# Finite transfer time in a pulsed two-tap range sensor

## The measurement and its premises

A pulsed two-tap pixel measures distance by the way a returning light pulse divides between two consecutive time gates. The source emits a rectangular pulse of duration $T$, starting at $t=0$. A single target at distance $d$ returns it with unchanged shape after the round-trip time $2d/c$, where $c$ is the speed of light. Define

$$
L=\frac{cT}{2},\qquad r=\frac{d}{L},\qquad s=1-r ,
$$

and take $0\le r<1$. The length $L$ is the full range, and $sT$ is the time from the arrival of the leading edge of the echo to the instant $t=T$.

Tap 1 collects electrons during $0<t<T$ and tap 2 during $T<t<2T$. A third sample is collected during $-T<t<0$, before the pulse leaves, and measures the ambient light. At all other times electrons go to a drain. The three counts $Q_1$, $Q_2$, $Q_3$ are summed over the pulses of one measurement. Four premises complete the model.

1. Photoelectrons are created as a Poisson process. The echo creates $N$ of them on average, and steady ambient light creates $b>0$ per gate length, both summed over the measurement.
2. The counts are read with equal gain, without added noise and without saturation. The repetition period is taken to be so long that no signal electron of one pulse reaches the gates of the next.
3. The fluctuations are small enough for the range estimate to be linearised in the counts. Every variance below is that of the linearised estimate, which is the meaning of "leading order" here.
4. Each electron is collected at the instant at which it is created.

The fourth premise is the one examined. An electron needs time to travel from the place where it is created to a tap, and the gates may switch in the meantime. We keep premises 1 to 3 throughout and find what this transfer time does to the range and to its variance.

## Where instantaneous collection enters

The variance can be derived without saying how the signal divides. Let $f_1$ and $f_2$ be the probabilities that a signal electron ends in tap 1 and in tap 2. Suppose that the counts are independent Poisson variables with means

$$
\langle Q_1\rangle=f_1N+b,\qquad \langle Q_2\rangle=f_2N+b,\qquad \langle Q_3\rangle=b. \tag{1}
$$

Subtracting the ambient sample from each tap and dividing gives the measured ratio

$$
\hat\rho=\frac{Q_2-Q_3}{Q_1+Q_2-2Q_3}.
$$

Write $\eta=f_1+f_2$ for the collected fraction of the signal and $\rho=f_2/\eta$ for the share of it that falls in tap 2. At the mean counts $\hat\rho$ equals $\rho$. The denominator has mean $\eta N$ and variance $\eta N+6b$, so premise 3 requires $\sqrt{\eta N+6b}\ll\eta N$. Differentiation with respect to the three counts gives

$$
\delta\hat\rho=\frac{-\rho\,\delta Q_1+(1-\rho)\,\delta Q_2+(2\rho-1)\,\delta Q_3}{\eta N}.
$$

The third count has a single coefficient, because the same sample is subtracted from both taps. The variance of each count equals its mean, and the three contributions add. The signal terms sum to $[\rho^2(1-\rho)+(1-\rho)^2\rho]\,\eta N$ and the ambient terms to $[\rho^2+(1-\rho)^2+(2\rho-1)^2]\,b$, so that

$$
\sigma_\rho^2=\frac{\rho(1-\rho)\,\eta N+2b\,(1-3\rho+3\rho^2)}{(\eta N)^2}. \tag{2}
$$

A distance is obtained from $\hat\rho$ by inverting the calibration curve $\rho(r)$. If its slope $g=d\rho/dr$ is positive, the standard deviation of the distance is

$$
\sigma_d=\frac{L\,\sigma_\rho}{g}. \tag{3}
$$

This step is a second linearisation. It requires the fractional change of the slope over one standard deviation,

$$
\chi=\frac{1}{g}\left|\frac{dg}{dr}\right|\frac{\sigma_d}{L}, \tag{4}
$$

to be small compared with 1.

Premise 4 now supplies the fractions. The echo occupies the interval from $rT$ to $(1+r)T$. If collection is instantaneous, the fractions are the overlaps of this interval with the two gates, $f_1=1-r$ and $f_2=r$. Then $d=(cT/2)\rho$, and Eqs. (2) and (3) give the ideal variance

$$
\sigma_0^2=\left(\frac{cT}{2}\right)^2\frac{r(1-r)N+2b\,(1-3r+3r^2)}{N^2}. \tag{5}
$$

Premise 4 has thus been used for three statements: the ratio equals the normalised distance ($\rho=r$), no signal is lost ($\eta=1$), and the calibration curve has unit slope ($g=1$). Each has to be recalculated when the premise is dropped.

## Collection with a random delay

Let each electron arrive at the taps a time $uT$ after its creation, and let it be counted by the gate that is open when it arrives. The delays $u\ge0$ are independent of one another, of the creation times and of the switching of the gates. They have a common probability density, with mean

$$
\langle u\rangle=\varepsilon=\frac{\theta}{T},
$$

where $\theta$ is the mean transfer time.

By the displacement theorem, a Poisson process whose points are shifted by independent random amounts is again a Poisson process. Counts in disjoint gates therefore remain independent Poisson variables. A constant rate convolved with a normalised density is the same constant rate, so the ambient mean remains $b$ in each gate. No delay is negative, so no signal reaches the third sample. Equations (1) to (4) hence stay valid, and the delay acts through $f_1$ and $f_2$.

In units of $T$, a signal electron arrives at $r+x+u$, where $x$ is its position within the pulse and is uniform between 0 and 1. It reaches tap 1 if $x<s-u$. For a given delay this has probability $(s-u)_+$, where $(v)_+$ denotes the larger of $v$ and 0. It misses both taps if $x>1+s-u$, which has probability $(u-s)_+-(u-s-1)_+$.

To average these probabilities, define two measures of the tail of the delay distribution,

$$
P(s)=\operatorname{Prob}(u>s),\qquad R(s)=\big\langle (u-s)_+\big\rangle ,\qquad \frac{dR}{ds}=-P(s).
$$

The identity $(s-u)_+=s-u+(u-s)_+$ then gives

$$
f_1=s-\varepsilon+R(s),\qquad \eta=1-R(s)+R(1+s),\qquad \rho=1-\frac{f_1}{\eta}. \tag{6}
$$

Differentiating, with $d/dr=-d/ds$, gives the slope

$$
g=\frac{[1-P(s)]\,\eta-[P(s)-P(1+s)]\,f_1}{\eta^2}. \tag{7}
$$

Equations (2), (3), (6) and (7) determine the range variance for any delay density with a finite mean.

## The first correction

Let the delays shrink at a fixed shape of their distribution, so that $u=\varepsilon w$ with $\langle w\rangle=1$. Both $R(s)$ and $sP(s)$ are bounded by the part of the mean delay that comes from $u>s$. With $\Theta$ the unit step, that part is

$$
\big\langle u\,\Theta(u-s)\big\rangle=\varepsilon\,\big\langle w\,\Theta(w-s/\varepsilon)\big\rangle .
$$

The last average is the tail of a convergent integral and tends to zero as $\varepsilon\to0$ at fixed $s>0$. Thus $R(s)$ and $P(s)$ vanish faster than $\varepsilon$, which is written $o(\varepsilon)$. The same holds at $1+s$, since neither function increases with its argument. Equations (6) and (7) become

$$
\rho=r+\varepsilon+o(\varepsilon),\qquad \eta=1+o(\varepsilon),\qquad g=1+o(\varepsilon). \tag{8}
$$

Of the three statements supplied by premise 4, the first is changed at order $\varepsilon$ and the other two are not. If no delay exceeds $s$, then $P$ and $R$ are zero and the remainders in Eq. (8) vanish altogether.

### The range offset

A reading formed with the ideal rule, $L\hat\rho$, is centred on $L(r+\varepsilon)$. It is too long by

$$
\Delta d=L\varepsilon=\frac{c\,\theta}{2}. \tag{9}
$$

This offset does not depend on the pulse length, the signal or the ambient light. The pixel cannot distinguish a mean transfer time from the same time spent by the light in flight.

### The variance

Subtracting the known offset centres the estimate on the true distance, but the counts are still those of a target at $r+\varepsilon$. To see the effect, write the numerator of Eq. (5) as

$$
W(r)=2b+(N-6b)\,r(1-r).
$$

With the remainders of Eq. (8) omitted, the variance is $L^2W(r+\varepsilon)/N^2$. Since $W$ is quadratic, this is

$$
\sigma_d^2=\sigma_0^2+\frac{L^2}{N^2}\,(N-6b)\left[\varepsilon(1-2r)-\varepsilon^2\right]. \tag{10}
$$

The term linear in $\varepsilon$ is the first correction to the variance. The term in $\varepsilon^2$ is the complete rest of it when no delay exceeds $s$.

The width of the delay distribution does not appear in Eq. (10). The reason is that the measurement sorts the electrons at a single instant, $t=T$. The arrival density of the signal at that instant, in units of $N/T$, is $1-P(s)$. If every delay is shorter than $s$, the instant lies on the flat top of the arriving pulse, and the rounding of its edges moves no electrons across the boundary beyond those accounted for by the mean delay.

For the relative correction, put

$$
y=1-2r,\qquad A=N+2b,\qquad K=6b-N ,
$$

so that $W=(A+Ky^2)/4$. Taking the square root of Eq. (10) to first order gives

$$
\frac{\sigma_d}{\sigma_0}-1=-\frac{2\varepsilon Ky}{A+Ky^2}+o(\varepsilon). \tag{11}
$$

For $N<6b$ the ideal variance is a parabola with its minimum at mid-range. The delay moves a near target towards that minimum and a far target away from it, so the noise falls for $r<1/2$ and rises for $r>1/2$. For $N>6b$ the signs are reversed. At $N=6b$ the ideal variance is independent of $r$, and the correction in Eq. (10) is zero.

For $N<6b$ the inequality $A+Ky^2\ge2|y|\sqrt{AK}$ bounds the first-order term:

$$
\left|\frac{2\varepsilon Ky}{A+Ky^2}\right|\le\varepsilon\sqrt{\frac{6b-N}{N+2b}}<\sqrt3\,\varepsilon . \tag{12}
$$

The first bound is reached at $y^2=A/K$, which lies inside the range if $N<2b$. For $N<6b$, the first-order relative change of the noise is thus less in magnitude than $\sqrt3$ times the ratio of transfer time to pulse length.

## The far end of the range

Equation (8) was derived at fixed $s$, and it does not cover targets for which $s$ is comparable with $\varepsilon$. These need a definite delay distribution. Take a model pixel in which a waiting electron is transferred with constant probability $1/\theta$ per unit time. The density of $u$ is then $e^{-u/\varepsilon}/\varepsilon$, and

$$
P(s)=e^{-s/\varepsilon},\qquad R(s)=\varepsilon\,e^{-s/\varepsilon}.
$$

With the abbreviations $P=P(s)$ and $\kappa=1-e^{-1/\varepsilon}$, Eqs. (6) and (7) give

$$
f_1=s-\varepsilon(1-P),\qquad \eta=1-\varepsilon\kappa P,\qquad g=\frac{(1-P)\,\eta-\kappa Pf_1}{\eta^2}. \tag{13}
$$

The offset of the uncorrected reading is

$$
L(\rho-r)=\frac{c\,\theta}{2}\;\frac{1-P-\kappa sP}{1-\varepsilon\kappa P}. \tag{14}
$$

It approaches Eq. (9) for $s\gg\varepsilon$ and falls to zero as $s\to0$. Each departure from Eq. (8) carries the factor $P=\exp[-(L-d)/\Delta d]$. The length $\Delta d$ is therefore both the offset in the interior of the range and the decay length of the corrections at its far end.

The calibration curve can be inverted for all $s>0$. To show this, write $f_1$ as the integral of $1-e^{-v/\varepsilon}$ from $v=0$ to $s$. The integrand increases, so $f_1\le s(1-P)$, and Eq. (13) gives

$$
\eta^2g\ge(1-P)\left[1-\kappa(\varepsilon+s)P\right].
$$

The bracket is positive because $(\varepsilon+s)e^{-s/\varepsilon}\le\varepsilon$ and $\kappa\varepsilon<1$. At $s=0$, however, $P=1$ and $f_1=0$, so the slope vanishes. The switch from tap 1 to tap 2 then comes before the arrival rate has risen from zero, and a small displacement of the target transfers no charge between the taps to first order.

The size of this effect follows from letting $\varepsilon\to0$ at fixed $N$, fixed $b>0$ and fixed $z=s/\varepsilon=(L-d)/\Delta d$. In that limit $r$, $\rho$ and $\eta$ all tend to 1, so $L\sigma_\rho$ tends to $\sigma_0$, while $g$ tends to $1-e^{-z}$. Hence

$$
\frac{\sigma_d}{\sigma_0}\to\frac{1}{1-e^{-z}}. \tag{15}
$$

This factor contains no small parameter, but its use is subject to the condition $\chi\ll1$. In the same limit $\varepsilon\,|dg/dr|$ tends to $e^{-z}$, so by Eq. (4) $\chi\,\Delta d/\sigma_0$ tends to $e^{-z}/(1-e^{-z})^2$. For $z$ of order 1, both $1-r$ and $1-\rho$ are of order $\varepsilon$, so the signal terms in the numerators of Eqs. (2) and (5) are of order $\varepsilon N$, while the ambient terms tend to $2b$. At such $z$, Eq. (15) therefore gives the loss of precision when $\sigma_0\ll\Delta d\ll L$ and $\varepsilon N\ll b$.

## Size of the correction in an outdoor sensor

A pulse of 100 ns gives a full range $L$ of 14.99 m. For the model pixel, assume exponential delays with a mean transfer time of 3 ns. Assume also a signal $N$ of 50000 electrons and, to represent daylight, an ambient count $b$ of 100000 electrons per gate. Both counts are held fixed as the distance varies, so that the comparison isolates the timing. The results below belong to this model.

The expansion parameter $\varepsilon$ is 0.030. The relative fluctuation of the denominator of $\hat\rho$, $\sqrt{N+6b}/N$ for full collection, is 0.016. The ideal standard deviation of Eq. (5) runs from 7.49 cm at mid-range to 13.4 cm at the two ends.

The offset of Eq. (9) is 45.0 cm, which is 6.0 times the ideal standard deviation at mid-range. Multiplying $N$ and $b$ by a common factor $m$, as a longer exposure does, divides the standard deviation by $\sqrt m$ and leaves the offset unchanged. To keep the error that remains after subtraction below the mid-range $\sigma_0$, the mean transfer time must be known to within $2\sigma_0/c$, or 0.50 ns.

The first-order change of the noise is bounded by Eq. (12) at 4.45%. It reaches this size as a decrease at 2.44 m and as an increase at 12.5 m.

The table compares the first-order term with the full result for exponential delays. The offset is from Eq. (14), $\sigma_0$ from Eq. (5), and $\sigma_d$ from Eqs. (2), (3) and (13). The last two columns give $\sigma_d/\sigma_0-1$, first from Eq. (11) and then from the full result.

| $d$ (m) | Offset (cm) | $\sigma_0$ (cm) | $\sigma_d$ (cm) | First order (%) | Full (%) |
|---|---|---|---|---|---|
| 1 | 45.0 | 12.21 | 11.69 | -4.31 | -4.25 |
| 4 | 45.0 | 9.11 | 8.75 | -4.16 | -3.97 |
| 7.5 | 45.0 | 7.49 | 7.53 | 0.01 | 0.40 |
| 11 | 45.0 | 9.12 | 9.52 | 4.17 | 4.36 |
| 13 | 44.4 | 11.08 | 11.73 | 4.43 | 5.85 |
| 14 | 39.8 | 12.22 | 14.34 | 4.31 | 17.36 |

In the first four rows the last two columns differ by less than half a percentage point. Near mid-range the linear term passes through zero, and the change comes from the $\varepsilon^2$ term of Eq. (10). At $r=1/2$ that term raises the standard deviation by the fraction $2\varepsilon^2K/A$ to lowest order, or 0.40%.

In the last two rows the tail of the delay distribution takes the full result above the first-order one. The excess of $\sigma_d$ over $\sigma_0$ reaches one tenth at 13.6 m. At 14 m, where $z$ is 2.20, the scatter $L\sigma_\rho$ of the uncorrected reading is 4.2% above $\sigma_0$. The slope has fallen to 0.888, however, and dividing by it multiplies the scatter by 1.126, against 1.125 from the limiting form (15). Most of the loss of precision at this distance thus comes from the flattening of the calibration curve, and does not show in the scatter of the uncorrected reading. Subtracting the constant $\Delta d$ instead of inverting the curve would leave the reading short by 5.2 cm there.

How far into the range does the first-order term describe the noise? The plot shows $\sigma_d/\sigma_0-1$ against distance, from Eq. (11) and from the full result for exponential delays, together with $L\sigma_\rho/\sigma_0-1$ for the uncorrected reading, at $T$ = 100 ns, $\theta$ = 3 ns, $N$ = 50000 and $b$ = 100000. The three curves stay close together over most of the range, but at the far end, where the calibration curve flattens, the full result alone rises steeply and passes one tenth at 13.6 m.

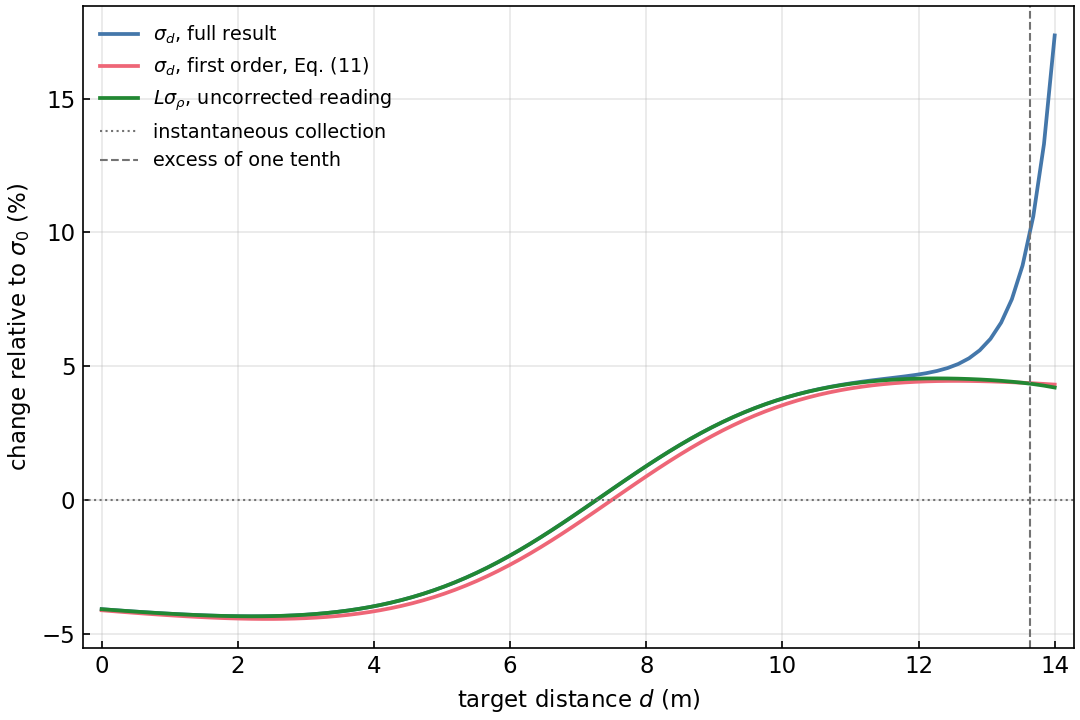

The parameter $\chi$ of Eq. (4) is 0.039 at 14 m, so the second linearisation still meets its condition in the last row. It reaches 1 at 14.75 m. Over the remaining 24 cm of the range, premise 3 is violated for these counts, and Eq. (3) no longer gives the standard deviation of the measured distance.